Problem 1. The crossed-field model

Set up a one-dimensional model of a uniform surface-wave transducer with N finger pairs, and express its electromechanical coupling through measurable quantities.

Solution. I take the following premises as the definition of the crossed-field model. The surface wave is replaced by a linear, lossless wave with displacement u(x) in an infinite bar of width W, effective depth d, density ρ and stiffness c. The transducer occupies 2N adjacent sections of length λ₀/2, one for each finger. The electrodes have neither mass nor resistance. A voltage V sets up a field across the direction of travel, E = s(x)V/d, where s = +1, −1, +1, … in successive sections and s = 0 outside. All amplitudes are peak values with time dependence exp(iωt), and ω = 2πf.

With piezoelectric constant e and permittivity ε, the stress and the electric displacement are

σ = c u′ − eE,  D = e u′ + εE,

where a prime means ∂/∂x. I define the coupling constant as K² = e²/(cε).

The wave speed is v = √(c/ρ), the centre frequency is f₀ = v/λ₀, and the mechanical impedance of the bar is Z = ρvWd = cWd/v. The force per volt is φ = eW. One pair has length λ₀, so its capacitance at zero strain is Cₛ = εWλ₀/d. Combining these,

φ²/Z = e²Wv/(cd) = K²f₀Cₛ.  (1)

The depth d is absorbed into Cₛ.

Problem 2. The radiation conductance

Find the admittance of the transducer and evaluate it at f₀.

Solution. The function s(x) jumps at xₘ = mλ₀/2, with m = 0, 1, …, 2N. The jumps are aₘ = 1 at the two ends and aₘ = 2(−1)ᵐ in between, so s′ = Σ aₘ δ(x − xₘ), with δ the Dirac function. With k = ω/v, the equation of motion −ρω²u = σ′ becomes

u″ + k²u = (φV/(Zv)) Σ aₘ δ(x − xₘ).

The outgoing solution for a unit source at the origin is (i/(2k)) exp(−ik|x|), whose slope jumps by 1 there. By superposition,

u(x) = (iφV/(2Zω)) Σ aₘ exp(−ik|x − xₘ|).

I get the charge on the electrodes by integrating D with the sign of each section, and I integrate the strain term by parts:

q = W ∫ sD dx = NCₛV − φ Σ aₘ u(xₘ).

The current is iωq. Using (1), the admittance is Y = iωNCₛ + Gₐ + iBₐ, with the acoustic part

Gₐ + iBₐ = ½K²f₀Cₛ Σₘ Σⱼ aₘaⱼ exp(−iπ|m − j|f/f₀).  (2)

At f = f₀ the exponential equals (−1)^(m−j) and cancels the signs of aₘaⱼ. The double sum is then (Σ|aₘ|)², and Σ|aₘ| = 2 + 2(2N − 1) = 4N. Hence Bₐ(f₀) = 0 and

G₀ ≡ Gₐ(f₀) = 8K²f₀CₛN².  (3)

Since the bar is lossless, the power ½Gₐ|V|² leaves as two waves. The aₘ are symmetric about the centre of the transducer, so each wave carries half.

Problem 3. The acoustic Q

Find how Gₐ and Bₐ vary near f₀ for large N, and assign a quality factor to the finger array.

Solution. I introduce the detuning X = πN(f − f₀)/f₀ and the position y = m/(2N). Once the signs have cancelled, the remaining phase of the term linking positions y and z in (2) is −2X|y − z|. The numbers |aₘ|/(4N) are the weights of the trapezoidal rule on the interval from 0 to 1. For large N at fixed X the double sum therefore tends to a double integral, which I reduce with t = |y − z|:

(Gₐ + iBₐ)/G₀ = 2 ∫₀¹ (1 − t) exp(−2iXt) dt = g + ib,

g = sin²X/X²,  b = (sin 2X − 2X)/(2X²).  (4)

The first zeros of g lie at X = ±π. As my convention for the acoustic band I take the points halfway to these zeros, X = ±π/2, where g = 4/π². They lie at f = f₀ ± f₀/(2N), so the fractional width is 1/N and

Qₐ = N.  (5)

For comparison, g = 1/2 at X = 1.39, which gives a full width at half maximum of 0.886 f₀/N. On either definition the acoustic band narrows as pairs are added.

Problem 4. The electrical Q

Tune out the capacitance with a parallel inductor and find the quality factor of the resulting circuit.

Solution. With ω₀ = 2πf₀, I choose a lossless inductor L = 1/(ω₀²NCₛ). The capacitance and the inductor together have the susceptance

ωNCₛ − 1/(ωL) = G₀Qₑ (f/f₀ − f₀/f),  (6)

where Qₑ = ω₀NCₛ/G₀. Inserting (3),

Qₑ = 2πf₀NCₛ/(8K²f₀CₛN²) = π/(4K²N).  (7)

To see what band this describes, I hold the acoustic admittance at its centre value G₀ and drive the circuit with an ideal current source. The power halves where Qₑ(f/f₀ − f₀/f) = ±1, that is at

f/f₀ = √(1 + 1/(4Qₑ²)) ± 1/(2Qₑ).

The fractional width is 1/Qₑ, so Qₑ is the quality factor without loading by the source. The conductance grows as N² and the capacitance as N, and the electrical band therefore widens as pairs are added.

Problem 5. The optimum number of pairs

Find the N that makes the narrower of the two bands as wide as possible.

Solution. My figure of merit is

B(N) = min(1/Qₐ, 1/Qₑ) = min(1/N, 4K²N/π).

The first entry falls with N and the second rises. Treating N as continuous, B rises up to their crossing and falls beyond it, so its maximum is at Qₐ = Qₑ. The condition N = π/(4K²N) gives

N₀ = √(π/(4K²)),  B(N₀) = 1/N₀ = √(4K²/π).  (8)

Below N₀ the tuned circuit sets B, and above N₀ the finger array does. The best whole number is consequently one of the two neighbours of N₀. Both f₀ and Cₛ have cancelled: changing the finger overlap changes G₀ and leaves N₀ where it is.

Problem 6. The half-power band with a matched source

The criterion B treats the two bands separately. Combine them, including Bₐ and the loading by a matched source, and compare the half-power band at N₀ with the widest one this circuit can give.

Solution. I drive the tuned transducer with a current source J of internal conductance G₀, which matches it at f₀. The available power is |J|²/(8G₀). The voltage is J divided by the sum of all parallel admittances, and the radiated power is ½Gₐ|V|².

I write r = N/N₀, so that Qₑ = N₀²/N = N₀/r. I assume K² ≪ 1, which makes N large at fixed r. At fixed X the susceptance (6) then tends to G₀ · 2X/(πr²), and the radiated fraction of the available power is

η = 4g/[(1 + g)² + (b + 2X/(πr²))²].  (9)

This is even in X, equals 1 at X = 0 and vanishes at X = π. If Xₕ is the first positive root of η = 1/2, the fractional half-power band is

Δ = 2Xₕ/(πN) = β/N₀,  β = 2Xₕ/(πr).  (10)

The coupling constant enters (9) through r alone, so β is a function of r, and N₀ sets the scale of both the pair number and the band. At r = 1 I find numerically Xₕ = 1.92 and β = 1.22.

To maximise β, I solve η = 1/2 for the tuning term:

2X/(πr²) = −b ± √(6g − 1 − g²).

Multiplying by 2X/π turns the left side into β². The upper sign gives the larger value:

β² = (2X/π)[√(6g − 1 − g²) − b].  (11)

The root is real for g ≥ 3 − 2√2, that is for X up to 2.09. On this interval the maximum of (11) lies at X = 1.55, where β = 1.33 and r = 2X/(πβ) = 0.743. Evaluating (9) at this r confirms that this X is the first half-power point.

Thus N₀ maximises the criterion B, while the half-power band of the parallel-tuned, matched circuit peaks at 0.743 N₀. The choice N = N₀ delivers 92% of that peak width.

Problem 7. A transducer on gallium arsenide

Model a gallium arsenide substrate by an assumed coupling constant K² = 0.0007. With an assumed centre frequency f₀ = 300 MHz and an assumed capacitance per pair Cₛ = 0.1 pF, find the optimum number of pairs, the matching elements and the band.

Solution. All the numbers that follow belong to this model. From (8),

N₀ = 33.5,  B(N₀) = 2.99%.

The neighbouring whole numbers, 33 and 34, give B = 2.94% and 2.94%. These agree to the printed figures, and I take the shorter transducer, N = 33.

Its total capacitance is NCₛ = 3.30 pF, which is tuned by L = 85.3 nH. Equation (3) gives G₀ = 0.183 mS, and the matched source must have this conductance. From (7), Qₑ = 34.0, beside Qₐ = 33.

Problem 6 puts the peak of the half-power band at 24.9 pairs, which I round to 25. I evaluate (7), (9) and (10) for both designs, and for one much shorter and one much longer transducer:

N = 10: Qₑ = 112, Δ = 1.93%
N = 25: Qₑ = 44.9, Δ = 3.96%
N = 33: Qₑ = 34.0, Δ = 3.68%
N = 100: Qₑ = 11.2, Δ = 1.27%

The short and the long transducer both have narrower bands than either design. For the gallium arsenide model, equating the electrical and acoustic Q gives 33 finger pairs and a matched half-power band of 11.0 MHz around 300 MHz. Shortening the transducer to 25 pairs and matching it again widens that band to 11.9 MHz.

Compared with the criterion B, the matched half-power band Δ from (9) and (10) is wider and peaks at fewer pairs, as the plot of both against N for K² = 0.0007 shows. B has a corner of height 2.99% at N₀ = 33.5, where Qₐ = Qₑ, while Δ has a smooth maximum of 3.96% at 24.9 pairs. Both fall off on either side, limited by the tuned circuit in short transducers and by the finger array in long ones.

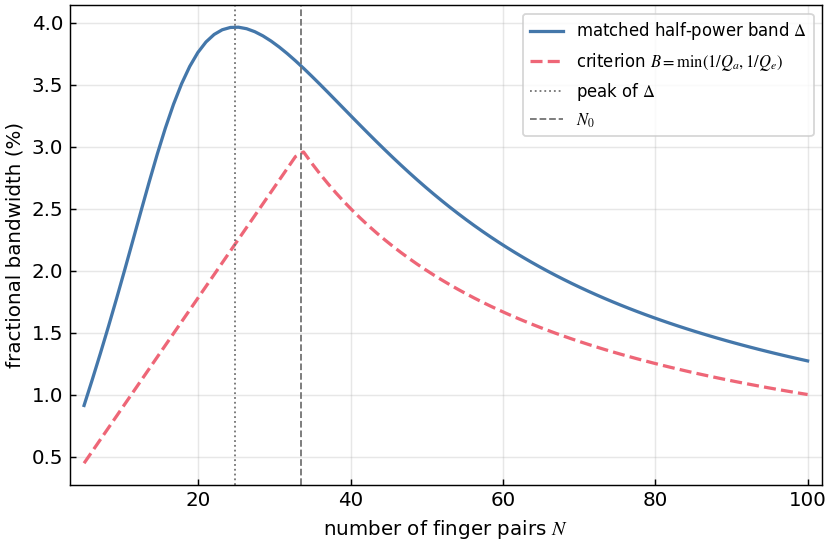

